# Channel charge of a double-gate transistor from weak to strong inversion

**Conventions and premises.** An n-channel transistor has an undoped silicon film of thickness $t$ between two identical, connected gates. The coordinate $x$ runs from the source ($x=0$) to the drain ($x=L$), and the channel width is $W$.

- $Q(x)>0$ is the magnitude of the electron charge in the whole film thickness per unit of film area. Its end values are $Q_s$ and $Q_d$.
- $C=2C_{ox}$ is the capacitance of both gate insulators together per unit of film area.
- $V(x)$ is the electron quasi-Fermi potential, with $V(0)=0$ and $V(L)=V_D>0$.
- $v_t=k_BT/q$ is the thermal voltage, with $q$ the elementary charge.

The electrons obey Boltzmann statistics, the mobility $\mu$ is constant, and the electrostatic potential $\psi$ is uniform across the film thickness. The gradual-channel approximation holds: the gate charge at each $x$ balances the electron charge at that $x$. Holes and fixed charges are left out.

## Problem 1: Charge and potential

Find the relation between $dV$ and $dQ$ along the channel, and solve for $Q$ at given gate voltage $V_G$.

**Solution.** Let $\psi$ be measured so that the electron density is $n=n_i e^{(\psi-V)/v_t}$, with $n_i$ the intrinsic density. Integration over the film thickness gives

$$Q=q n_i t\,e^{(\psi-V)/v_t}.$$

With flat-band voltage $V_{FB}$, charge balance between gates and film reads

$$Q=C\,(V_G-V_{FB}-\psi).$$

At fixed $V_G$ the second equation gives $d\psi=-dQ/C$. The first gives $dV=d\psi-v_t\,dQ/Q$. Hence

$$dV=-\left(\frac{dQ}{C}+v_t\frac{dQ}{Q}\right).$$

To obtain $Q$ itself, eliminate $\psi$ and define the reference voltage

$$V_0=V_{FB}+v_t\ln\frac{C v_t}{q n_i t}.$$

With the scaled charge $y=Q/(Cv_t)$ the result is

$$y+\ln y=\frac{V_G-V_0-V}{v_t},\qquad y=\mathcal W\!\left(e^{(V_G-V_0-V)/v_t}\right),$$

where $\mathcal W$ is the principal Lambert function, defined by $\mathcal W(z)e^{\mathcal W(z)}=z$.

## Problem 2: Current and charge profile

Express the drain current through $Q_s$ and $Q_d$, and find $Q(x)$ for $Q_s>Q_d$.

**Solution.** Drift and diffusion, joined by the Einstein relation, give a current of magnitude

$$I=\mu W Q\frac{dV}{dx}.$$

Insert the result of Problem 1:

$$I\,dx=-\mu W\left(\frac{Q}{C}+v_t\right)dQ.$$

In steady state, without generation or recombination, $I$ is the same at every $x$. Integration from source to drain yields

$$I=\frac{\mu W}{L}\left[\frac{Q_s^2-Q_d^2}{2C}+v_t(Q_s-Q_d)\right].$$

For the profile, use $y^2/2+y=[(1+y)^2-1]/2$. Integration from the source to $x$ then shows that $(1+y)^2$ is linear in $x$:

$$y(x)=\sqrt{(1+y_s)^2\left(1-\frac{x}{L}\right)+(1+y_d)^2\,\frac{x}{L}}-1 .$$

## Problem 3: Mean and total charge

Find the mean charge per area $\bar Q=\frac1L\int_0^L Q\,dx$ and the total channel charge.

**Solution.** Replace $dx$ by $dQ$ with the differential relation of Problem 2. The factor $\mu W/I$ appears in both the charge integral and the length, and cancels:

$$\bar Q=\frac{\displaystyle\int_{Q_d}^{Q_s}Q\left(\frac QC+v_t\right)dQ}{\displaystyle\int_{Q_d}^{Q_s}\left(\frac QC+v_t\right)dQ}
=\frac{\dfrac{Q_s^3-Q_d^3}{3C}+\dfrac{v_t}{2}(Q_s^2-Q_d^2)}{\dfrac{Q_s^2-Q_d^2}{2C}+v_t(Q_s-Q_d)}.$$

Division of numerator and denominator by $Q_s-Q_d$ gives

$$\boxed{\bar Q=\frac{\dfrac{Q_s^2+Q_sQ_d+Q_d^2}{3C}+\dfrac{v_t}{2}(Q_s+Q_d)}{\dfrac{Q_s+Q_d}{2C}+v_t}}$$

The total electron charge is $-WL\bar Q$. For $Q_d\to Q_s$ the formula reduces to $\bar Q=Q_s$, as a uniform channel requires.

## Problem 4: Limits and saturation

Evaluate $\bar Q$ for weak inversion, for strong inversion, and for saturation, defined here by $Q_d\to0$.

**Solution.** In weak inversion both end charges are small against $Cv_t$. The terms with $v_t$ remain:

$$\bar Q\to\frac{Q_s+Q_d}{2}.$$

In strong inversion, with both end charges large against $Cv_t$, the terms with $1/C$ remain:

$$\bar Q\to\frac23\,\frac{Q_s^2+Q_sQ_d+Q_d^2}{Q_s+Q_d}.$$

In saturation, set $Q_d=0$ in the boxed formula and use $y_s=Q_s/(Cv_t)$:

$$\frac{\bar Q}{Q_s}=\frac{2y_s+3}{3(y_s+2)}.$$

Its derivative with respect to $y_s$ is $1/[3(y_s+2)^2]>0$. The ratio therefore rises steadily from $1/2$ in weak inversion towards $2/3$ in strong inversion.

The saturation ratio $\bar Q/Q_s$ is compared with its weak- and strong-inversion limits as a function of the scaled source charge $y_s$, with $Q_d=0$. The curve passes midway between the two limits at $y_s=2$, and the transition is gradual, extending over more than a decade in $y_s$.

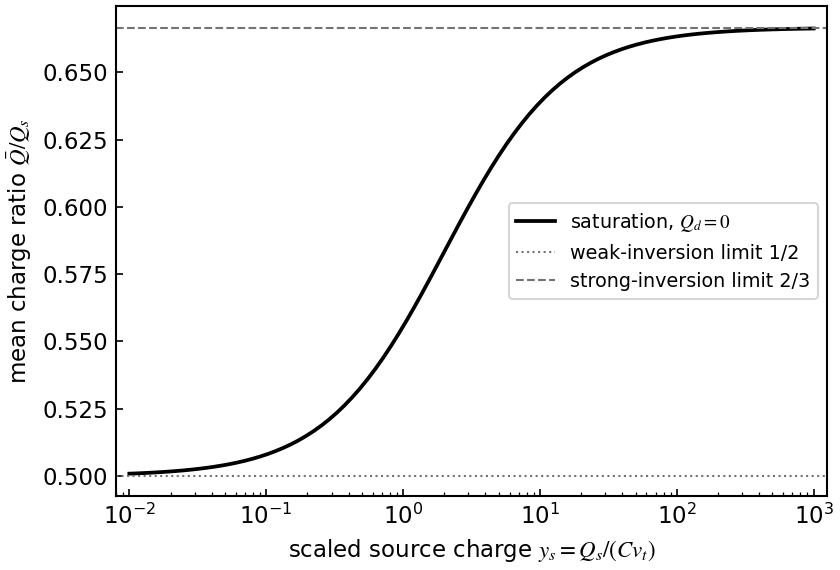

## Problem 5: Intrinsic gate capacitance in saturation

Find $C_{gg}=WL\,\partial\bar Q/\partial V_G$ at fixed source and drain voltages, for $Q_d\to0$.

**Solution.** The gate charge is $+WL\bar Q$ by charge balance, so the derivative is the intrinsic gate capacitance. At the source, differentiation of $y_s+\ln y_s=(V_G-V_0)/v_t$ gives

$$v_t\frac{\partial y_s}{\partial V_G}=\frac{y_s}{1+y_s}.$$

The same relation at the drain gives a derivative that vanishes with $y_d$, so the drain charge adds nothing in this limit. From Problem 4,

$$\frac{\bar Q}{Cv_t}=\frac{2y_s^2+3y_s}{3(y_s+2)},\qquad
\frac{d}{dy_s}\left(\frac{\bar Q}{Cv_t}\right)=\frac{2(y_s+1)(y_s+3)}{3(y_s+2)^2}.$$

The chain rule cancels the factor $y_s+1$:

$$\frac{C_{gg}}{WLC}=\frac{2\,y_s(y_s+3)}{3\,(y_s+2)^2}.$$

This ratio tends to $y_s/2$ for small $y_s$ and to $2/3$ for large $y_s$.

## Problem 6: A double-gate silicon-on-insulator transistor in saturation

A model transistor has a film of thickness 2 nm, insulators of thickness 5 nm on both faces, and $W=$ 1 µm, $L=$ 1 µm. The relative permittivity of the insulators is assumed to be 3.9. At 300 K the bias is $V_G-V_0=$ 0.25 V and $V_D=$ 0.8 V. Find the total channel charge and the intrinsic gate capacitance, and compare the potential variation across the film with $v_t$.

**Solution.**

*Capacitance and thermal voltage.* With $C_{ox}=\varepsilon_0\kappa_{ox}/t_{ox}$, where $\kappa_{ox}$ is the relative permittivity and $t_{ox}$ the thickness of one insulator,

$C=2C_{ox}=$ 0.0138 F/m², and $v_t=$ 25.9 mV.

*End charges.* The Lambert formula of Problem 1, with $V=0$ at the source and $V=V_D$ at the drain, gives

| End | $y=Q/(Cv_t)$ | $Q$ (C/m²) |
|---|---|---|
| Source | 7.64 | 0.00273 |
| Drain | 5.76 × 10⁻¹⁰ | 2.06 × 10⁻¹³ |

The drain charge is far below both $Q_s$ and $Cv_t$, so the transistor is in saturation.

*Mean and total charge.* The boxed formula gives $\bar Q=$ 0.00172 C/m², which is 0.632 of the source charge. The saturation formula of Problem 4 gives the ratio 0.632, in agreement. The magnitude of the total channel charge is

$WL\bar Q=$ 1.72 × 10⁻¹⁵ C, equal to 1.08 × 10⁴ electrons.

*Gate capacitance.* Problem 5 gives $C_{gg}/(WLC)=$ 0.583, hence $C_{gg}=$ 8.05 × 10⁻¹⁵ F for both gates together.

*Potential across the film.* Put the uniform electron density of the source end into Poisson's equation. By symmetry the field vanishes at mid-film, and at distance $z$ from there its magnitude is $Q_sz/(t\varepsilon_0\kappa_{Si})$. The potential difference between surface and mid-film is

$$\Delta\psi=\int_0^{t/2}\frac{Q_s z}{t\,\varepsilon_0\kappa_{Si}}\,dz=\frac{Q_s t}{8\,\varepsilon_0\kappa_{Si}}.$$

The film is assigned the bulk static dielectric constant of silicon, $\kappa_{Si}=$ 11.7 (compiled value at 300 K, Ioffe Institute). This gives $\Delta\psi=$ 6.58 mV, less than $v_t$. Since $Q$ is largest at the source, this estimate is smaller everywhere else in the channel.